SELECTIVE EVAPORATION FROM A WELL-MIXED Al–Ti LAYER: SOLUTION KEY

PROBLEM

A thin liquid source layer contains A = Al and B = Ti. It evaporates as single atoms into vacuum, with no return flux. Temperature, activity coefficients and evaporation coefficient are constant, the last being equal for A and B. Mixing keeps the surface composition equal to the mean composition.

(a) Derive the relation between the amounts N_A and N_B left in the layer.
(b) Solve the smallest film, one atom A and one atom B, in closed form.
(c) Evaluate both for a model layer in which a fraction 0.1 of the Al is left.
(d) Compare the two-atom film with the general law, at equal exposure and at equal time.
(e) Find the evaporation time of the model layer.

Data. The temperature is T = 2000 K and the atomic masses are m_A = 26.98 amu and m_B = 47.87 amu. The layer starts with 5 × 10¹⁷ Al atoms and 4.5 × 10¹⁸ Ti atoms per cm². Assumed model parameters are the vapour pressures of the pure liquids, P_A = 800 Pa and P_B = 1 Pa, the activity coefficients relative to the pure liquids, γ_A = 0.05 and γ_B = 1, and the evaporation coefficient α = 1. The numerical results therefore belong to this model layer.

SOLUTION

(a) General law

Let x_i = N_i/(N_A + N_B) be the mole fraction and S the surface area. The Hertz–Knudsen law gives

dN_i/dt = −S j_i x_i, with j_i = α γ_i P_i/√(2π m_i k T).

Here k is the Boltzmann constant, and j_i is the flux coefficient that multiplies x_i. Dividing the equation for A by that for B cancels S, α, T and the total amount:

dN_A/dN_B = v N_A/N_B, with v = j_A/j_B = (γ_A P_A/γ_B P_B)(m_B/m_A)^(1/2).

The mass ratio may equally be written with molar masses, M_B/M_A. Since v is constant, separation and integration from the initial amounts N_A0 and N_B0 give ln(N_A/N_A0) = v ln(N_B/N_B0), so

N_A/N_A0 = (N_B/N_B0)^v.

This is the Rayleigh law. It also gives N_A/N_B = (N_A0/N_B0)(N_B/N_B0)^(v−1). Evaporation therefore depletes the layer in A if v > 1, enriches it if v < 1, and leaves its composition unchanged if v = 1.

(b) The two-atom film

Let the film be a column of n atoms with one surface site. An atom on that site leaves at rate w_A or w_B, according to its kind, with w_A/w_B = v. Rapid mixing puts each of the n remaining atoms on the surface site for a fraction 1/n of the time. An atom of kind i thus leaves at rate w_i/n.

Define the dimensionless exposure θ by dθ = w_B dt/n. Per unit of θ, atom A leaves at rate v and atom B at rate 1, whether or not the other atom is still present. Once the film is empty its state no longer changes, and θ may be continued freely.

Let p_AB, p_A and p_B be the probabilities that both atoms, A alone or B alone remain. Then

dp_AB/dθ = −(v + 1) p_AB
dp_A/dθ = p_AB − v p_A
dp_B/dθ = v p_AB − p_B.

Starting from p_AB = 1, the solution is

p_AB = e^(−(v+1)θ)
p_A = e^(−vθ)(1 − e^(−θ))
p_B = e^(−θ)(1 − e^(−vθ)).

The mean fractions left are

f_A = p_AB + p_A = e^(−vθ)
f_B = p_AB + p_B = e^(−θ).

Eliminating θ gives f_A = f_B^v. Two atoms suffice to reproduce the Rayleigh law exactly, provided that the means are taken at equal exposure.

(c) Numbers

The data give v = 53.3. For f_A = 0.1,

θ = −ln f_A/v = 0.0432
f_B = f_A^(1/v) = 0.9577.

The model layer loses 90 % of its Al and 4.23 % of its Ti. Its Al mole fraction falls from 0.100 to 0.0115.

For the two-atom film at the same exposure:

both atoms left: p_AB = 0.0958
A alone left: p_A = 0.00423
B alone left: p_B = 0.862
empty: 1 − p_AB − p_A − p_B = 0.0381

The first two entries add up to f_A, and the first and third add up to f_B.

(d) Comparison with the general law

Equal exposure. Take a larger film with m surface sites and n ≥ m atoms, and set dθ = w_B m dt/n. Each atom again leaves independently at rate v or 1 per unit θ. The mean amounts are N_A0 e^(−vθ) and N_B0 e^(−θ), which satisfy the law of part (a) for every initial composition.

Equal time. In the two-atom film, losing one atom doubles the rate at which the other gains exposure. Histories of equal duration thus have different exposures. With τ = w_B t, and with loss rates v/2 and 1/2 per unit τ while both atoms remain, solving the rate equations in τ gives for v ≠ 1

⟨n_A⟩ = [v e^(−(v+1)τ/2) − e^(−vτ)]/(v − 1)
⟨n_B⟩ = [v e^(−τ) − e^(−(v+1)τ/2)]/(v − 1).

At τ = 2θ, with θ from part (c), these give ⟨n_A⟩ = 0.0974 and ⟨n_B⟩ = 0.933, whereas ⟨n_B⟩^v = 0.0247. The Rayleigh relation does not hold between these equal-time means.

For the same mean fraction of Ti left, the two-atom film keeps more Al at equal time than at equal exposure, where it follows the Rayleigh law. The curves show the mean fraction of Al left against that of Ti, with v = 53.3 held fixed, and the horizontal line marks f_A = 0.1 from part (c).

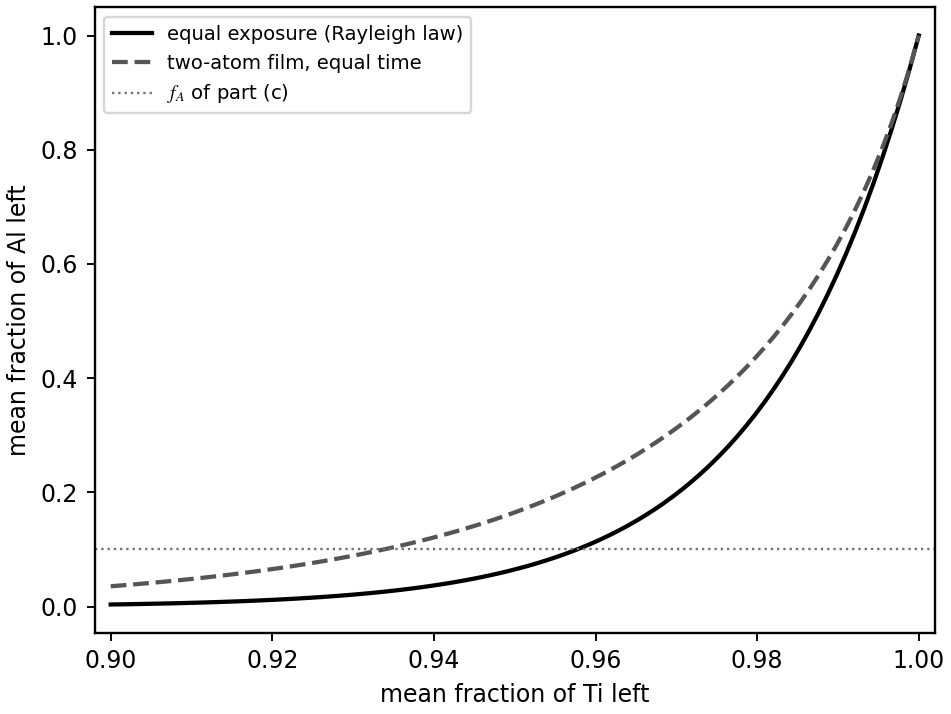

Large film. At fixed θ the number of A atoms left is binomial, with mean N_A0 f_A and variance N_A0 f_A(1 − f_A). Its relative spread is [(1 − f_A)/(N_A0 f_A)]^(1/2), which tends to zero as N_A0 grows at fixed f_A. The same holds for B. Let the surface area grow in proportion to the number of atoms. The elapsed time t = ∫ n dθ/(w_B m) then loses its spread too, so equal time becomes equal exposure. This recovers the deterministic law of part (a).

(e) Evaporation time

For the layer, w_B m = S j_B, and hence dt = (N_A + N_B) dθ/(S j_B). Write n_A0 = N_A0/S and n_B0 = N_B0/S for the initial amounts per area. Inserting the two exponentials and integrating from 0 to θ gives

t = [n_A0(1 − f_A)/v + n_B0(1 − f_B)]/j_B.

With j_B = 8.52 × 10¹⁷ cm⁻² s⁻¹, the time is t = 0.233 s.

ANSWER

N_A/N_A0 = (N_B/N_B0)^v, with v = (γ_A P_A/γ_B P_B)(M_B/M_A)^(1/2). The premises are evaporation of single atoms without return flux, equal evaporation coefficients, rapid mixing and constant v. The two-atom film obeys the same relation between its mean fractions at equal exposure.